# Equal voltage sharing: six NiO guard rings on a 2 kV Ga₂O₃ diode

## Problem

A NiO/Ga₂O₃ diode is reverse biased at $V$ = 2 kV. Its NiO anode is surrounded by $n$ = 6 floating NiO guard rings. The n-type Ga₂O₃ has an assumed uniform donor density $N$ = 10¹⁶ cm⁻³. Its relative permittivity is taken as a scalar, $\varepsilon_r$ = 10.2, the compiled room-temperature static value along $a^*$ (Gopalan 2020). The elementary charge is $q$ = 1.602 × 10⁻¹⁹ C and the vacuum permittivity is $\varepsilon_0$ = 8.854 × 10⁻¹² C/(V m).

All results belong to a one-dimensional model with these premises:

1. The potential depends on one coordinate, $x$, measured outward from the anode edge.
2. The anode is an equipotential p-type region with no depletion inside it, and the built-in voltage is set to zero.
3. The space charge density is $qN$ for $0<x<W$. Beyond the depletion edge $W$, the Ga₂O₃ is neutral and free of field.
4. Each ring has zero width, carries no net charge and takes the potential at its position.

Find:

- **(a)** the depletion width $W$;
- **(b)** the gaps that divide $V$ into equal drops, and their sum;
- **(c)** the field at the anode edge and at each ring;
- **(d)** the drops across the first and last gaps when the same layout is biased at $V'$ = 1 kV.

## Solution

### Step 1. The potential profile

Let $u(x)$ be the potential of the neutral region minus the potential at $x$, so that $u(0)=V$ and $u(W)=0$. The field points toward the anode and has magnitude $E=-du/dx$.

> **Predict.** Does $u$ fall along a straight line? Does a ring put a kink in it?

With $\varepsilon=\varepsilon_r\varepsilon_0$, Poisson's equation reads

$$\frac{d^2u}{dx^2}=g,\qquad g\equiv\frac{qN}{\varepsilon}.$$

By Gauss's law, the field is continuous across an uncharged ring, so there is no kink. Integrating twice inward from $W$, where $E$ and $u$ vanish, gives a linear field and a parabolic potential:

$$E(x)=g(W-x),\qquad u(x)=\frac g2(W-x)^2.$$

The condition $u(0)=V$ fixes the width:

$$W=\sqrt{\frac{2V}{g}}=\sqrt{\frac{2\varepsilon V}{qN}},\qquad u(x)=V\left(1-\frac xW\right)^2.$$

Inserting the data answers **(a)**:

$g$ = (1602 C/m³) / (9.031 × 10⁻¹¹ C/(V m)) = 17.74 V/µm²,

$W^2$ = 2 × (2000 V) / (17.74 V/µm²) = 225.5 µm², so $W$ = 15.02 µm.

### Step 2. Count the drops

> **Predict.** Do six rings divide the voltage into six parts or seven?

One drop lies between the anode and ring 1, five lie between neighbouring rings, and one lies between ring 6 and the depletion edge. There are thus $n+1=7$ drops, each of size

$\Delta V=V/(n+1)$ = (2000 V)/7 = 285.7 V.

Ring $k$ must therefore sit at

$$u_k=V\left(1-\frac{k}{n+1}\right),$$

where $k=0$ denotes the anode edge.

### Step 3. Turn voltages into gaps

> **Predict.** Will the gaps be equal, narrow outward or widen outward?

Solving $u(x_k)=u_k$ for the root with $x_k<W$ gives

$$x_k=W\left[1-\sqrt{1-\frac{k}{n+1}}\right].$$

The gaps $s_k=x_k-x_{k-1}$, for $k=1,\dots,n$, are then

$$\boxed{s_k=W\left[\sqrt{1-\frac{k-1}{n+1}}-\sqrt{1-\frac{k}{n+1}}\right]}$$

For the first gap, $s_1$ = (15.02 µm) × $(1-\sqrt{6/7})$ = 1.11 µm.

Because $E$ is linear in $x$, the drop across a gap equals its width times the mean of the fields at its ends. With $E_k=E(x_k)$,

$$s_k=\frac{2\,\Delta V}{E_{k-1}+E_k}.$$

The field decreases outward, so **the gaps widen outward**.

### Step 4. Add the gaps

> **Predict.** Do the six gaps fill the whole depletion width?

In the sum, each inner square root cancels against its neighbour, leaving

$$\sum_{k=1}^{n}s_k=W\left[1-\frac{1}{\sqrt{n+1}}\right].$$

The gaps total 9.34 µm, or 62.2 % of $W$. The seventh drop occupies the remaining $W/\sqrt{n+1}$ = 5.68 µm.

### Step 5. Find the fields

> **Predict.** In this model, does adding rings lower the field at the anode edge?

Substituting $x_k$ into $E(x)$ gives

$$E_k=E_0\sqrt{1-\frac{k}{n+1}},\qquad E_0=gW=\frac{2V}{W}.$$

The peak field is $E_0$ = 2 × (2000 V)/(15.02 µm) = 266 V/µm = 2.66 MV/cm. It does not depend on $n$, since the uncharged rings of premise 4 leave the parabola unchanged.

The table completes **(b)** and **(c)**.

| Ring $k$ | $u_k$ (V) | $x_k$ (µm) | $s_k$ (µm) | $E_k$ (MV/cm) |
|---|---|---|---|---|
| 1 | 1714 | 1.11 | 1.11 | 2.47 |
| 2 | 1429 | 2.33 | 1.21 | 2.25 |
| 3 | 1143 | 3.66 | 1.34 | 2.01 |
| 4 | 857 | 5.19 | 1.52 | 1.74 |
| 5 | 571 | 6.99 | 1.80 | 1.42 |
| 6 | 286 | 9.34 | 2.35 | 1.01 |

### Step 6. Lower the bias

> **Predict.** With the rings fixed in place, do the drops stay equal at 1 kV?

The depletion width shrinks to $W'=W\sqrt{V'/V}$ = 10.62 µm. This exceeds $x_6$, so all six gaps remain depleted. The field in them becomes $g(W'-x)$, which is lower than before by the uniform amount $g(W-W')$ = 78.0 V/µm. The drop across gap $k$ is therefore

$$\Delta V'_k=\Delta V-g(W-W')\,s_k.$$

Wider gaps lose more voltage, so the drops now decrease outward. The answer to **(d)** is

$\Delta V'_1$ = 285.7 V − (78.02 V/µm)(1.114 µm) = 199 V,

$\Delta V'_6$ = 285.7 V − (78.02 V/µm)(2.351 µm) = 102 V.

The potential $u(x)$ is plotted for $V$ = 2 kV and $V'$ = 1 kV, with $N$ = 10¹⁶ cm⁻³ and the six rings marked at the same positions on both curves. At $V$ the rings lie at equal steps of 285.7 V, so the gaps widen as the parabola flattens. At $V'$ the depletion edge moves in to 10.62 µm, just beyond ring 6, and the drops shrink outward from 199 V across the first gap to 102 V across the last.

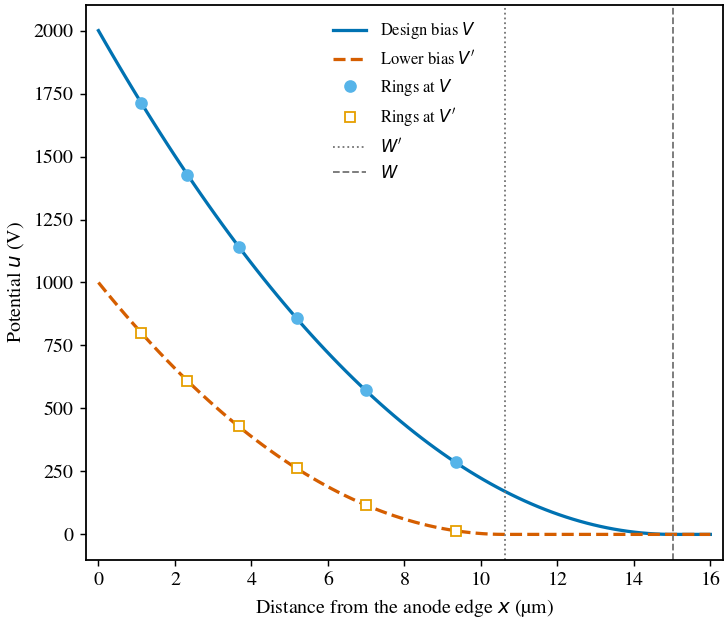

